\section*{Depth of silicon modified by implanted chlorine}

Chlorine ions that stop in silicon modify it wherever their concentration reaches a threshold. For a Gaussian stopping distribution, the deepest modified plane lies at
\begin{equation}
x_d = R_p + s\sqrt{2\ln\frac{F}{F_c}},\qquad F_c=\sqrt{2\pi}\,s\,N_c ,\qquad F>F_c .
\label{eq:law}
\end{equation}
Here $F$ is the fluence (incident ions per unit area), $N_c$ the threshold concentration (atoms per unit volume), $R_p$ the projected range and $s$ the straggle. The distance of this plane from $R_p$ grows as the square root of the logarithm of the ratio $F/F_c$.

\section*{Premises and conventions}

The solid fills $x>0$, its surface is the plane $x=0$, and $x$ is measured along the inward normal. The derivation uses these premises.

\begin{enumerate}
\item The ion beam is laterally uniform. Each ion carries one chlorine atom, and the solid contains no chlorine at the start. No chlorine enters by any other route.
\item An incident ion stops between $x$ and $x+dx$ in the solid with probability $p(x)\,dx$, where
\begin{equation}
p(x)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(x-R_p)^2}{2s^2}\right],\qquad R_p>0,\quad s>0 .
\label{eq:p}
\end{equation}
\item The function $p$ is normalised on the whole line. Its weight at $x<0$ is the probability that an ion does not stay in the solid. Thus $R_p$ and $s$ are the mean and standard deviation of the full-line Gaussian.
\item The distribution is the same for every ion, whatever dose came before it.
\item The surface does not move, so there is neither sputtering nor swelling. Stopped atoms stay where they are, so there is no diffusion.
\item A plane is modified if the chlorine concentration $N(x)$ there is at least $N_c$, with $N_c>0$.
\end{enumerate}

\section*{From fluence to concentration}

Consider an area $A$ of the surface. It receives $FA$ ions. By premises 2 and 4, the expected number that stop in the slab between $x$ and $x+dx$ is $FA\,p(x)\,dx$. By premise 5 they remain there. Division by the slab volume $A\,dx$ gives the mean concentration
\begin{equation}
N(x)=F\,p(x)=\frac{F}{\sqrt{2\pi}\,s}\exp\left[-\frac{(x-R_p)^2}{2s^2}\right].
\label{eq:N}
\end{equation}
The exponential is largest, and equal to 1, at $x=R_p$. The peak concentration is therefore
\begin{equation}
N(R_p)=\frac{F}{\sqrt{2\pi}\,s}.
\label{eq:peak}
\end{equation}
It reaches $N_c$ when $F=\sqrt{2\pi}\,s\,N_c$. This is the threshold fluence $F_c$ of Eq.~(\ref{eq:law}).

\section*{The modified region}

Insert Eq.~(\ref{eq:N}) into the condition $N(x)\ge N_c$ and divide by the positive quantity $F/(\sqrt{2\pi}\,s)$:
\begin{equation}
\exp\left[-\frac{(x-R_p)^2}{2s^2}\right]\ge\frac{\sqrt{2\pi}\,s\,N_c}{F}=\frac{F_c}{F}.
\end{equation}
The logarithm is an increasing function, so taking it on both sides keeps the inequality. Multiplication by $-2s^2$ reverses it:
\begin{equation}
(x-R_p)^2\le 2s^2\ln\frac{F}{F_c}.
\label{eq:ineq}
\end{equation}
There are three cases.

\begin{itemize}
\item If $F<F_c$, the right side is negative and no real $x$ satisfies the condition. Nothing is modified.
\item If $F=F_c$, the right side is zero and the single plane $x=R_p$ is at threshold.
\item If $F>F_c$, the right side is positive and its square root can be taken.
\end{itemize}

For the third case define the dimensionless number
\begin{equation}
u=\sqrt{2\ln\frac{F}{F_c}}>0 .
\label{eq:u}
\end{equation}
Equation~(\ref{eq:ineq}) then reads $|x-R_p|\le su$, or
\begin{equation}
R_p-su\le x\le R_p+su .
\label{eq:interval}
\end{equation}
The upper end is positive because $R_p$, $s$ and $u$ are positive, so it lies in the solid. It is the deepest modified plane, $x_d=R_p+su$, which proves Eq.~(\ref{eq:law}).

\section*{When the layer reaches the surface}

The lower end of the interval decides whether the modified region is buried. It lies inside the solid while $su<R_p$. It meets the surface when $u=R_p/s$, which by Eq.~(\ref{eq:u}) happens at the fluence
\begin{equation}
F_s=F_c\exp\left(\frac{R_p^2}{2s^2}\right).
\label{eq:Fs}
\end{equation}
The thickness $w$ of the modified region is accordingly
\begin{equation}
w=\begin{cases}2su, & F_c<F<F_s,\\[2pt] R_p+su, & F\ge F_s.\end{cases}
\label{eq:w}
\end{equation}
For $F\ge F_s$ the thickness equals the depth $x_d$, and the modified layer is continuous from the surface down. For $F_c<F<F_s$ unmodified silicon lies above it. A removal step that takes away modified silicon from the exposed surface alone can then not start.

\section*{How the depth grows with dose}

Write $L=\ln(F/F_c)$, so that $x_d=R_p+s\sqrt{2L}$. Differentiation gives
\begin{equation}
\frac{dx_d}{d\ln F}=\frac{s}{\sqrt{2L}}=\frac{s}{u},\qquad
\frac{dx_d}{dF}=\frac{s}{Fu}.
\label{eq:growth}
\end{equation}
The same rate follows from the profile. At fixed depth, $\partial N/\partial F=N/F$, which equals $N_c/F$ at the plane $x_d$. The slope of the profile there is
\begin{equation}
\left.\frac{\partial N}{\partial x}\right|_{x_d}=-\frac{x_d-R_p}{s^2}\,N_c=-\frac{u}{s}\,N_c .
\end{equation}
The plane moves so that $N$ stays equal to $N_c$. Its rate is therefore $(N_c/F)$ divided by $(uN_c/s)$, which is again $s/(Fu)$. 

Doubling the fluence adds $2\ln 2$ to $u^2$. The plane thus advances by
\begin{equation}
\Delta x=s\left(\sqrt{u^2+2\ln 2}-u\right)=\frac{2s\ln 2}{\sqrt{u^2+2\ln 2}+u}.
\label{eq:double}
\end{equation}
The second form shows that each further doubling gains less, because its denominator increases with $u$.

Just above threshold, put $F=F_c(1+q)$ with $q>0$. Since $\ln(1+q)/q\to1$ as $q\to0$,
\begin{equation}
\frac{x_d-R_p}{s\sqrt{2q}}=\sqrt{\frac{\ln(1+q)}{q}}\longrightarrow 1 .
\end{equation}
The deepest plane starts at $R_p$ and leaves it as the square root of the excess fluence.

\section*{Effect of the straggle}

A larger $s$ spreads the ions to greater depth, but it also lowers the peak and raises $F_c$. At fixed $F$, $R_p$ and $N_c$, Eq.~(\ref{eq:u}) gives $u^2=2\ln F-2\ln(\sqrt{2\pi}\,s\,N_c)$. Hence $2u\,\partial u/\partial s=-2/s$, and
\begin{equation}
\frac{\partial x_d}{\partial s}=u+s\frac{\partial u}{\partial s}=u-\frac1u .
\label{eq:sens}
\end{equation}
The derivative is negative for $u<1$ and positive for $u>1$. The change of sign occurs at $F=F_c\sqrt{e}$, where $e$ is the base of natural logarithms.

\section*{Finding the parameters from three depths}

Equation~(\ref{eq:law}) can be squared to
\begin{equation}
(x_d-R_p)^2=2s^2\left(\ln F-\ln F_c\right).
\label{eq:line}
\end{equation}
Take three fluences $F_1$, $F_2=\rho F_1$ and $F_3=\rho^2F_1$, with $F_1>F_c$ and $\rho>1$. Let their deepest planes be $x_1$, $x_2$ and $x_3$. The logarithms are equally spaced, so the second difference of the left side vanishes:
\begin{equation}
(x_1-R_p)^2-2(x_2-R_p)^2+(x_3-R_p)^2=0 .
\end{equation}
On expansion the terms in $R_p^2$ cancel, and
\begin{equation}
R_p=\frac{x_1^2-2x_2^2+x_3^2}{2\,(x_1-2x_2+x_3)} .
\label{eq:fit}
\end{equation}
The denominator is not zero: $d^2x_d/dL^2=-s(2L)^{-3/2}$ is negative, so $x_d$ is strictly concave in $\ln F$ and $x_1-2x_2+x_3<0$. With $R_p$ known, the difference of Eq.~(\ref{eq:line}) at the first two fluences gives
\begin{equation}
s^2=\frac{(x_2-R_p)^2-(x_1-R_p)^2}{2\ln\rho}.
\end{equation}
The threshold then follows from $F_c=F_1\exp[-(x_1-R_p)^2/(2s^2)]$ and $N_c=F_c/(\sqrt{2\pi}\,s)$.

\section*{Chlorine inside and below the modified region}

The fraction of incident ions that stay in the solid is the weight of $p$ at $x>0$. With $t=(x-R_p)/s$,
\begin{equation}
\eta=\int_{-R_p/s}^{\infty}\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt
=\frac12\left[1+\operatorname{erf}\left(\frac{R_p}{\sqrt2\,s}\right)\right].
\label{eq:eta}
\end{equation}
If a dose is stated as retained atoms per area, $F_r=\eta F$, its threshold is $\eta F_c$. The ratio $F_r/(\eta F_c)$ equals $F/F_c$, so the depth law keeps its form. The two kinds of fluence must not be mixed in one ratio.

Some chlorine lies deeper than $x_d$, where its concentration is below threshold. Its amount per area is
\begin{equation}
T=\int_{x_d}^{\infty}N(x)\,dx=F\int_u^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt
=\frac F2\operatorname{erfc}\left(\frac{u}{\sqrt2}\right).
\label{eq:T}
\end{equation}
A larger fluence adds chlorine to this tail, but it also moves the boundary deeper. To find the net effect, differentiate the first integral, including its moving lower limit:
\begin{equation}
\frac{dT}{dF}=\int_{x_d}^{\infty}p(x)\,dx-N_c\frac{dx_d}{dF}
=\int_u^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt-\frac{e^{-u^2/2}}{\sqrt{2\pi}\,u}.
\label{eq:dT}
\end{equation}
The last term uses $N_c=F e^{-u^2/2}/(\sqrt{2\pi}\,s)$ and Eq.~(\ref{eq:growth}). In the remaining integral $t>u$ beyond the lower limit, so $1<t/u$ and
\begin{equation}
\int_u^\infty\frac{e^{-t^2/2}}{\sqrt{2\pi}}\,dt<\frac1u\int_u^\infty\frac{t\,e^{-t^2/2}}{\sqrt{2\pi}}\,dt=\frac{e^{-u^2/2}}{\sqrt{2\pi}\,u}.
\end{equation}
Hence $dT/dF<0$. Above threshold, a larger dose leaves less chlorine below the modified region.

\section*{Numerical illustration: Cl$^+$ on silicon}

Take a model of Cl$^+$ ions that strike silicon at 100 eV. The energy enters through $R_p$ and $s$. For this model we assume $R_p=$ 1.0 nm, $s=$ 0.6 nm and a threshold concentration $N_c=$ 2.0 × 10²¹ cm$^{-3}$. The ion flux is constant at $J=$ 1.0 × 10¹⁴ cm$^{-2}$\,s$^{-1}$, and the exposure lasts 20 s. The results below are those of the model.

\begin{enumerate}
\item The fluence is $F=Jt=$ 2.00 × 10¹⁵ cm$^{-2}$, where $t$ now denotes the exposure time.
\item The threshold fluence is $F_c=\sqrt{2\pi}\,s\,N_c=$ 3.01 × 10¹⁴ cm$^{-2}$, reached after 3.01 s. Since $F>F_c$, the depth law applies.
\item Equation~(\ref{eq:Fs}) gives $F_s=$ 1.21 × 10¹⁵ cm$^{-2}$, reached after 12.1 s. The fluence exceeds this value, so the modified layer is continuous from the surface.
\item The ratio $F/F_c$ is 6.65, and Eq.~(\ref{eq:u}) gives $u=$ 1.95.
\item The deepest modified plane lies at $x_d=R_p+su=$ 2.17 nm, which is also the thickness of the layer.
\end{enumerate}

Doubling the exposure to 40 s would move this plane deeper by 0.197 nm, by Eq.~(\ref{eq:double}). At the original exposure, the retained chlorine amounts to 1.90 × 10¹⁵ cm$^{-2}$, of which 5.16 × 10¹³ cm$^{-2}$ lies below the modified layer.

The plane at $R_p$ is modified first, and planes farther from it on either side need a larger fluence. The curve gives the fluence at which the concentration at depth $x$ reaches $N_c$, with $R_p=$ 1.0 nm, $s=$ 0.6 nm and $N_c=$ 2.0 × 10²¹ cm$^{-3}$ held fixed. At a given fluence the modified region is where the curve lies at or below the corresponding horizontal line: at $F_s$ it reaches the surface, and at the fluence of this exposure it extends down to $x_d=$ 2.17 nm.

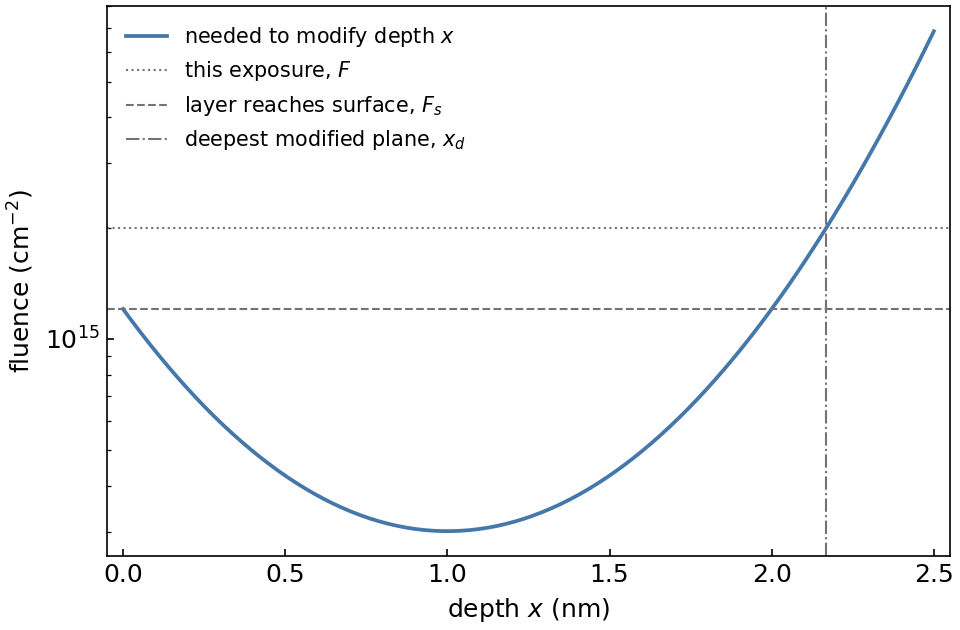

